\section{Weak-inversion charge under a channel-to-body bias}

\subsection{Premises and conventions}

The model is an nMOS structure on a uniformly doped p-type compound semiconductor. Its acceptor density is $N_A=$ 2 × 10¹⁷~cm$^{-3}$, its temperature 300~K and its channel-to-body bias $V_{CB}=$ 0.5~V. The relative permittivity 14 and the intrinsic density $n_i=$ 10¹²~cm$^{-3}$ are assumed parameters, so the charge densities below are those of the model.

The depth $x$ runs from the interface into the body. The potential $\psi(x)$ is measured from the neutral body, with $\psi(0)=\psi_s$, and the field is $\mathcal{E}=-d\psi/dx$. The elementary charge $q$ is positive, $\varepsilon_s$ is the permittivity of the semiconductor, and
\begin{equation}
\phi_t=\frac{kT}{q},\qquad \phi_F=\phi_t\ln\frac{N_A}{n_i}.
\label{eq:defs}
\end{equation}
A positive $V_{CB}$ is a reverse bias: the electron quasi-Fermi level of the channel lies $qV_{CB}$ below the hole quasi-Fermi level of the body. Both levels are taken as flat in $x$ across the depletion region. The acceptors are fully ionised, the carriers obey Boltzmann statistics, the neutral-body hole density is set equal to $N_A$, and holes are omitted from the space charge of the depletion region.

Weak inversion means $n_i<n_s<N_A$, where $n_s$ is the electron density at the interface. The bias point is specified as weak inversion with $\psi_s=$ 1.0~V. The inversion charge per area, $Q_I$, is sought.

\subsection{Incorrect attempt}

\textbf{The following derivation is wrong, and so is its answer.} It starts from the electron density
\begin{equation}
n(\psi)=N_A\exp\!\left(\frac{\psi-2\phi_F}{\phi_t}\right)
\qquad\textbf{(wrong)}.
\label{eq:wrongn}
\end{equation}
Poisson's equation, $d^2\psi/dx^2=(q/\varepsilon_s)(N_A+n)$, is multiplied by $2\,d\psi/dx$ and integrated from the depletion edge, where $\psi=0$ and $\mathcal{E}=0$. Without the small constant from the lower limit, the total semiconductor charge has the magnitude
\begin{equation}
|Q_s|=\sqrt{2q\varepsilon_sN_A}\,
\sqrt{\psi_s+\phi_t\,e^{(\psi_s-2\phi_F)/\phi_t}}
\qquad\textbf{(wrong)}.
\label{eq:wrongQs}
\end{equation}
Subtracting the depletion charge $|Q_B|=\sqrt{2q\varepsilon_sN_A\psi_s}$ and expanding for small electron density gives
\begin{equation}
|Q_I|=\frac{\sqrt{2q\varepsilon_sN_A}}{2\sqrt{\psi_s}}\,
\phi_t\exp\!\left(\frac{\psi_s-2\phi_F}{\phi_t}\right)
\qquad\textbf{(wrong)}.
\label{eq:wrongQI}
\end{equation}
At the specified bias point the attempt therefore reports $|Q_I|/q=$ 3.58 × 10¹⁶~cm$^{-2}$.

\subsection{The symptom}

The answer contradicts the premises that led to it. Equation~(\ref{eq:wrongn}) puts $n_s/N_A$ at 1.57 × 10⁶, whereas weak inversion requires a ratio below one. The reported electron charge also exceeds the depletion charge, for which $|Q_B|/q=$ 1.76 × 10¹²~cm$^{-2}$, although the expansion treated the electrons as a small addition to it.

The expansion can be tested within the attempt itself. Subtracting $|Q_B|$ from Eq.~(\ref{eq:wrongQs}) without expanding the root gives 3.53 × 10¹⁴~cm$^{-2}$. The expanded result is larger than this by a factor of 101, so the two forms do not describe the same small charge.

\subsection{The faulty line}

The fault is in Eq.~(\ref{eq:wrongn}). With the hole density $p=N_Ae^{-\psi/\phi_t}$ and the definition of $\phi_F$, that equation implies $np=n_i^2$. This is the equilibrium relation, in which electrons and holes share one Fermi level. Here the two levels are split by $qV_{CB}$, and Boltzmann statistics require
\begin{equation}
np=n_i^2\,e^{-V_{CB}/\phi_t}.
\label{eq:np}
\end{equation}
The later steps of the attempt carry the missing factor along without changing it.

\subsection{Mended derivation}

Dividing Eq.~(\ref{eq:np}) by $p$ and eliminating $n_i$ through Eq.~(\ref{eq:defs}) gives
\begin{equation}
n(\psi)=N_A\exp\!\left(\frac{\psi-2\phi_F-V_{CB}}{\phi_t}\right).
\label{eq:n}
\end{equation}
The first integral of Poisson's equation, with $\mathcal{E}=0$ at $\psi=0$, is now
\begin{equation}
\mathcal{E}_s^2=\frac{2qN_A}{\varepsilon_s}
\left[\psi_s+\phi_t\left(e^{(\psi_s-2\phi_F-V_{CB})/\phi_t}
-e^{-(2\phi_F+V_{CB})/\phi_t}\right)\right].
\label{eq:first}
\end{equation}
The second exponential is smaller than the first by the factor $e^{-\psi_s/\phi_t}$, here 1.59 × 10⁻¹⁷, and is dropped. Let $u=n_s/N_A$ denote the first exponential. By Gauss's law $|Q_s|=\varepsilon_s\mathcal{E}_s$. In the charge-sheet division, the depletion charge keeps its electron-free value at the same $\psi_s$, so that
\begin{equation}
|Q_I|=\sqrt{2q\varepsilon_sN_A}
\left(\sqrt{\psi_s+\phi_tu}-\sqrt{\psi_s}\right).
\label{eq:root}
\end{equation}
For $\phi_tu\ll\psi_s$ the bracket becomes $\phi_tu/(2\sqrt{\psi_s})$. With the depletion capacitance per area
\begin{equation}
C_d=\frac{d|Q_B|}{d\psi_s}=\sqrt{\frac{q\varepsilon_sN_A}{2\psi_s}},
\end{equation}
the result is
\begin{equation}
|Q_I|=C_d\,\phi_t
\exp\!\left(\frac{\psi_s-2\phi_F-V_{CB}}{\phi_t}\right).
\label{eq:QI}
\end{equation}

The same expression follows from the electron profile. To leading order in $u$, the surface field is $\mathcal{E}_s=\sqrt{2qN_A\psi_s/\varepsilon_s}$. Near the interface $\psi\simeq\psi_s-\mathcal{E}_sx$, so $n=n_se^{-\mathcal{E}_sx/\phi_t}$ and
\begin{equation}
|Q_I|=q\int_0^\infty n\,dx=q\,n_s\,\frac{\phi_t}{\mathcal{E}_s}.
\label{eq:thick}
\end{equation}
The electrons thus have the effective thickness $\phi_t/\mathcal{E}_s$, which is 1.14~nm here.

The curvature of the potential sets the next correction to this integral. In the electron-free depletion region of width $W=2\psi_s/\mathcal{E}_s$, the potential is $\psi=\psi_s(1-x/W)^2$. With $z=x/W$ and $b=\psi_s/\phi_t$, the density is $n=n_se^{-2bz+bz^2}$. Expanding $e^{bz^2}$ to first order and integrating multiplies Eq.~(\ref{eq:thick}) by $1+\phi_t/(2\psi_s)$. Numerical integration over the full parabola gives a factor of 1.013, against 1.013 from this expansion. Equation~(\ref{eq:QI}) is therefore the leading term in both $\phi_tu/\psi_s$ and $\phi_t/\psi_s$.

\subsection{Size of the error}

For the specified bias point $\phi_F=$ 0.316~V. The weak-inversion range $\phi_F+V_{CB}<\psi_s<2\phi_F+V_{CB}$ then runs from 0.816~V to 1.13~V and contains the given $\psi_s$. The two results compare as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Incorrect attempt & Mended result \\
\hline
$n_s/N_A$ & 1.57 × 10⁶ & 0.00627 \\
$|Q_I|/q$ (cm$^{-2}$) & 3.58 × 10¹⁶ & 1.43 × 10⁸ \\
$|Q_I|/|Q_B|$ & 2.04 × 10⁴ & 8.11 × 10⁻⁵ \\
\hline
\end{tabular}
\end{center}

Dividing Eq.~(\ref{eq:wrongQI}) by Eq.~(\ref{eq:QI}) at the same $\psi_s$ gives
\begin{equation}
\frac{|Q_I|_{\mathrm{wrong}}}{|Q_I|}=e^{V_{CB}/\phi_t}.
\label{eq:ratio}
\end{equation}
The attempt overestimates the inversion charge by a factor of 2.51 × 10⁸, or 8.4 decades. The assumed permittivity and intrinsic density cancel from this ratio, which is fixed by the bias and the temperature.

The wrong and the mended inversion charge keep a constant separation on the logarithmic scale, and the depletion charge lies between them throughout the weak-inversion range, whose limits are the vertical lines. The three charge densities are plotted against $\psi_s$ from Eqs.~(\ref{eq:wrongQI}) and (\ref{eq:QI}) and from $|Q_B|=\sqrt{2q\varepsilon_sN_A\psi_s}$, with $N_A=$ 2 × 10¹⁷~cm$^{-3}$, $T=$ 300~K, $V_{CB}=$ 0.5~V and the assumed relative permittivity 14 and $n_i=$ 10¹²~cm$^{-3}$ held fixed.

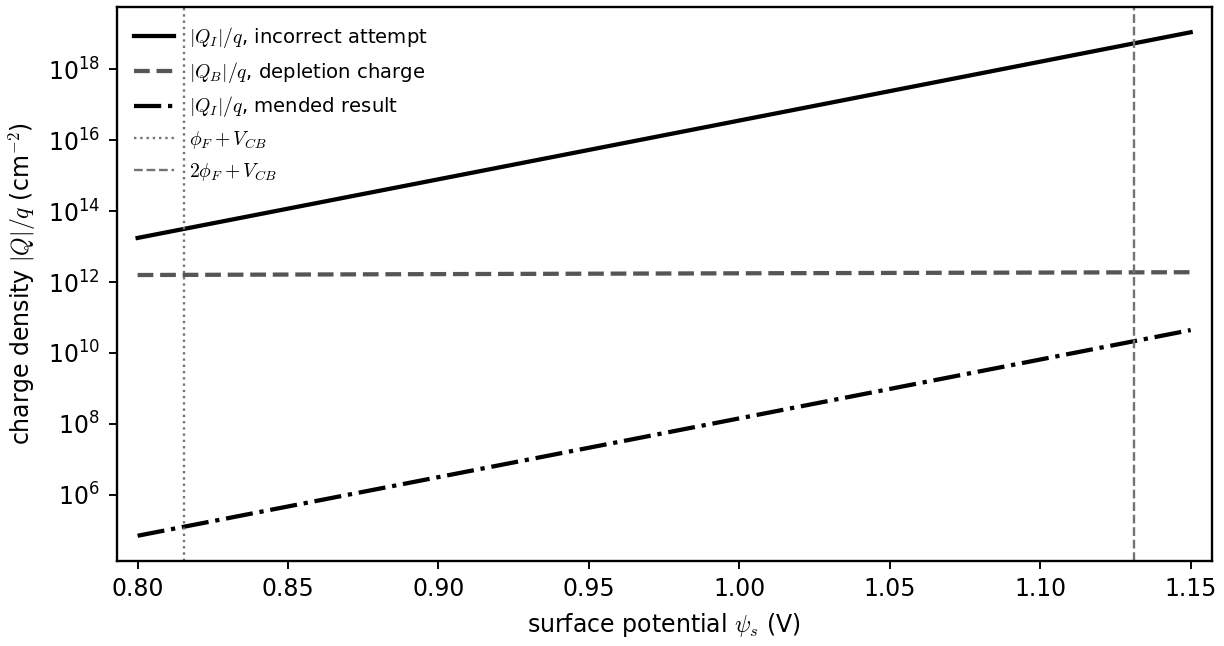

